Student: The parity rule tells me that my T-shaped polysilicon gate cannot have its phases assigned. I don't believe a rule about counting edges can settle a question about light.

Lecturer: Then let us find the place where the light was left out. First the conventions. Phases are in radians, and phase differences count modulo 2π. A shifter is a clear window with unit transmission and a chosen phase. Each shifter is a vertex of a graph. An edge demands either equal phases, difference 0, or opposite phases, difference π. What does your T look like?

Student: One shifter, A, runs along the whole top of the bar. Two more sit below the bar, B to the left of the stem and C to the right. Chrome separates the windows at the free ends, so nothing else is coupled. The left arm wants A and B opposite, the right arm wants A and C opposite, and the stem wants B and C opposite.

Lecturer: So you have a triangle with three opposite-phase edges. The criterion says that a 0/π assignment exists if and only if every cycle contains an even number of opposite-phase edges. Three is odd.

Student: Prove it before you use it against me.

Lecturer: Walk around a cycle and add up the phase differences. Equal edges add 0 and opposite edges add π. The direction of travel doesn't matter, because −π and π are the same modulo 2π. With k opposite edges the sum is kπ. Back at the start the phase must be what it was, so kπ is a multiple of 2π and k is even.

Student: That shows the condition is necessary. What about sufficient?

Lecturer: Take a connected graph, give one shifter phase 0, and give every other shifter the phase obtained by following some path to it. Two paths to the same shifter form a closed walk. Apart from edges walked twice, which add a multiple of 2π, that walk breaks up into cycles, and each of these has an even count. So both paths give the same phase, and all demands are met. The first shifter could have had phase π instead, and after that choice everything is forced. Hence a connected assignable graph has exactly two assignments.

Student: Here is my objection. You allowed two phase values. Give me a third one and the triangle comes apart.

Lecturer: Try it with the demands as they stand. Where in the walk around the cycle did I use that there are two values?

Student: You added 0s and πs... and those came from the edges, not from the list of phases. So you didn't use it.

Lecturer: Right. Let the phases be any real numbers. The sum around your triangle is still 3π, which is not a multiple of 2π. In a connected graph the exact demands themselves confine all phases to two values, φ and φ + π. The assumption that carries the result is that each demand is met exactly.

Student: Then drop that one. The stem doesn't know about exactness. It needs to be dark enough.

Lecturer: Good. Let each edge miss its demand by a deviation ε, taken between −π and π, and accept the edge if |ε| ≤ δ. Take a cycle with L edges in all, of which an odd number k are opposite edges. What does closure say now?

Student: kπ plus the sum of the deviations is a multiple of 2π. Since k is odd, the deviations add up to an odd multiple of π.

Lecturer: So the sum of their magnitudes is at least π, and the largest of the L deviations is at least π/L. Setting every deviation to π/L reaches that bound. This gives the corrected criterion for a single odd cycle: it can be assigned if and only if

δ ≥ π/L.

In a layout with several cycles, each odd cycle imposes this as a necessary condition. For the T there is one cycle, with L = 3, so the tolerance has to reach π/3.

Student: And the phases are then 0, 2π/3 and 4π/3?

Lecturer: Yes. Each pair differs by 2π/3 one way round or the other, which is π/3 short of opposite.

Student: A third of π sounds like a terrible miss. How much light does it let into the gate?

Lecturer: Take a point on the centre line of an arm or of the stem, between two shifters. By symmetry each shifter alone would produce the same field amplitude a there. With phase difference Δ = π − ε the intensity is

I = a²|1 + exp(iΔ)|² = 4a² cos²(Δ/2) = 4a² sin²(ε/2).

For small ε the first correction to a perfectly dark centre is a²ε². It is quadratic, so the term linear in ε vanishes.

Student: But π/3 isn't small.

Lecturer: So we keep the closed form. At ε = π/3 it gives I = a², while the quadratic term alone would give 1.10 a². Two shifters in phase give 4a². The worst gate segment of the T therefore drops from 4a² to a², a factor of four.

Student: You've made all three segments grey to rescue one. With 0 and π I would have two perfect segments and one bad one. Perhaps the total is worse your way.

Lecturer: Compute the total. Let S be the sum of the three unit phasors exp(iφ) of A, B and C. Each segment has I = 2a²(1 + cos Δ), and |S|² = 3 + 2(sum of the three cosines). Adding the segments gives

I(AB) + I(AC) + I(BC) = a²(3 + |S|²).

Student: With 0, 0 and π, S has magnitude 1, so the total is 4a². With your phases S vanishes and the total is 3a². So the total falls as well.

Lecturer: And you get a second proof of the bound. The total is never below 3a², so the worst of the three segments is never below a², whatever phases you choose.

Student: Fine, but everything hangs on a. Give me a number for a real line width.

Lecturer: For a model, then. Take scalar imaging in focus, a thin mask, and coherent illumination at normal incidence. All lengths are at wafer scale, and intensities are relative to a large clear area. The arms and the stem share one width w, and we look far enough from the junction and the ends to treat the two shifters beside a segment as half-planes. The lens passes spatial frequencies up to NA/λ, so the field of a thin bright line is

h(x) = sin(2πNA x/λ)/(πx).

A half-plane whose edge is w/2 away contributes the integral of h from w/2 to infinity. The integral from 0 to infinity is 1/2, so

a = 1/2 − Si(z)/π, with z = πNA w/λ,

where Si(z) is the integral of sin(u)/u from 0 to z.

Student: Numbers, please.

Lecturer: Wavelength 193 nm, NA = 0.85, gate width 50 nm. Then z = 0.692 and a = 0.286. Here are the centre intensities:

Two shifters in phase: 0.326
Phases 2π/3 apart: 0.0815
Exactly opposite phases: 0

Student: So is the T saved or not?

Lecturer: That depends on how dark the centre must be. Let the process of our model accept a centre intensity up to an assumed ceiling of 0.1. The best 0/π assignment leaves one segment in phase, and that segment is above the ceiling. With the three phases all segments are below it.

Student: And in terms of your tolerance δ?

Lecturer: Set 4a² sin²(δ/2) equal to the ceiling. That gives δ = 0.374 π, which exceeds the required π/3. The corrected criterion and the intensities agree.

Student: You picked a convenient width. What if I shrink the gate?

Lecturer: Then a grows. Its derivative with respect to z is −sin(z)/(πz), which is negative for z between 0 and π. The three-phase solution reaches the ceiling when a² equals it, at w = 42.5 nm. Below that width no choice of phases for A, B and C saves the T, by the bound on the worst segment. The in-phase segment reaches the ceiling when 4a² equals it, at w = 83.6 nm. Between these two widths the strict parity rule rejects a layout that the model can print with all three centres dark enough.

Both centre intensities fall as the gate widens, but the three-phase curve drops below the ceiling at a smaller width than the in-phase curve. The curves show a² and 4a² against w, with the wavelength held at 193 nm, NA at 0.85 and the ceiling at 0.1.

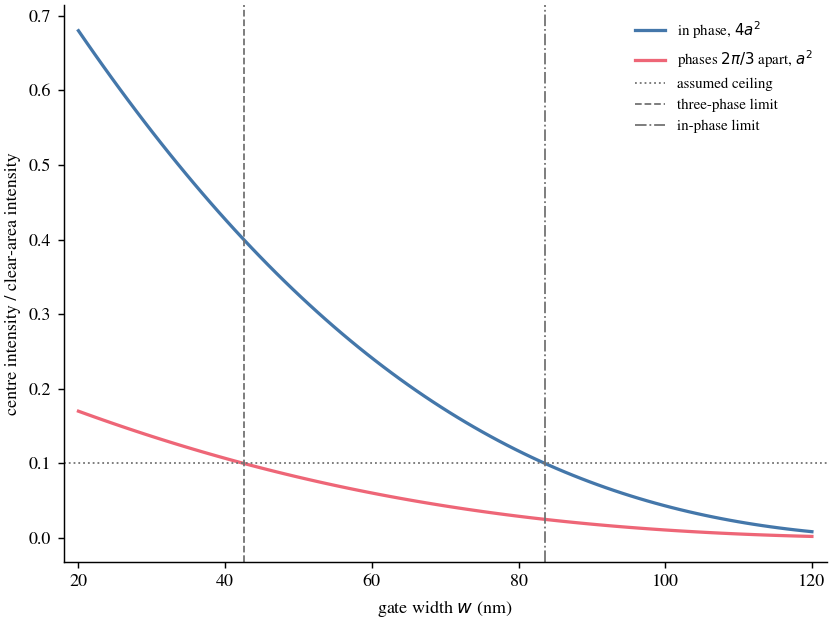

Student: What happened to "exactly two assignments"?

Lecturer: Take δ = π/3, the smallest tolerance that works. The three deviations add up to an odd multiple of π, and none exceeds π/3 in magnitude. So they are all +π/3 or all −π/3. Up to a common phase shift there are two assignments, one with the phases increasing clockwise around the T and one with them increasing anticlockwise.

Student: So it's the same two as before.

Lecturer: No. In the exact case the two assignments differ by a common shift of π, so up to a common shift they count as one. Here no common shift turns one into the other.

Student: Your bound is π/L. So I'll make L larger. I cut shifter A in two above the stem, with a bare seam between the halves, and ask the halves to have equal phases. Now the cycle has four edges.

Lecturer: Three of them are opposite edges, so the cycle is still odd, but the smallest tolerance falls to π/4. The gate centres then have intensity 4a² sin²(π/8) = 0.0478.

Student: Lower than before, and for free.

Lecturer: Not for free. Look at the seam, far above the bar. Each half of A contributes amplitude 1/2 there, which is our formula for a at w = 0. If every gate segment deviates by x, with x between 0 and π/3, the seam must take up the remaining π − 3x. Its intensity is

cos²((π − 3x)/2) = sin²(3x/2).

At x = π/4 that is 0.854 of the clear-area value.

Student: And if I insist on x = 0, perfectly dark gates?

Lecturer: Then the seam has intensity 0 and puts a dark line where you want clear resist. At x = π/3 the seam disappears and you are back at the uncut T. The odd cycle leaves a total deviation of at least π in the layout. Your freedom is in choosing which edges carry it.

Student: So the counting rule was about light after all.

Lecturer: It is the case δ = 0. For the T its verdict stands as long as δ is below π/3, and the gate width and the permitted centre intensity decide whether δ gets that far.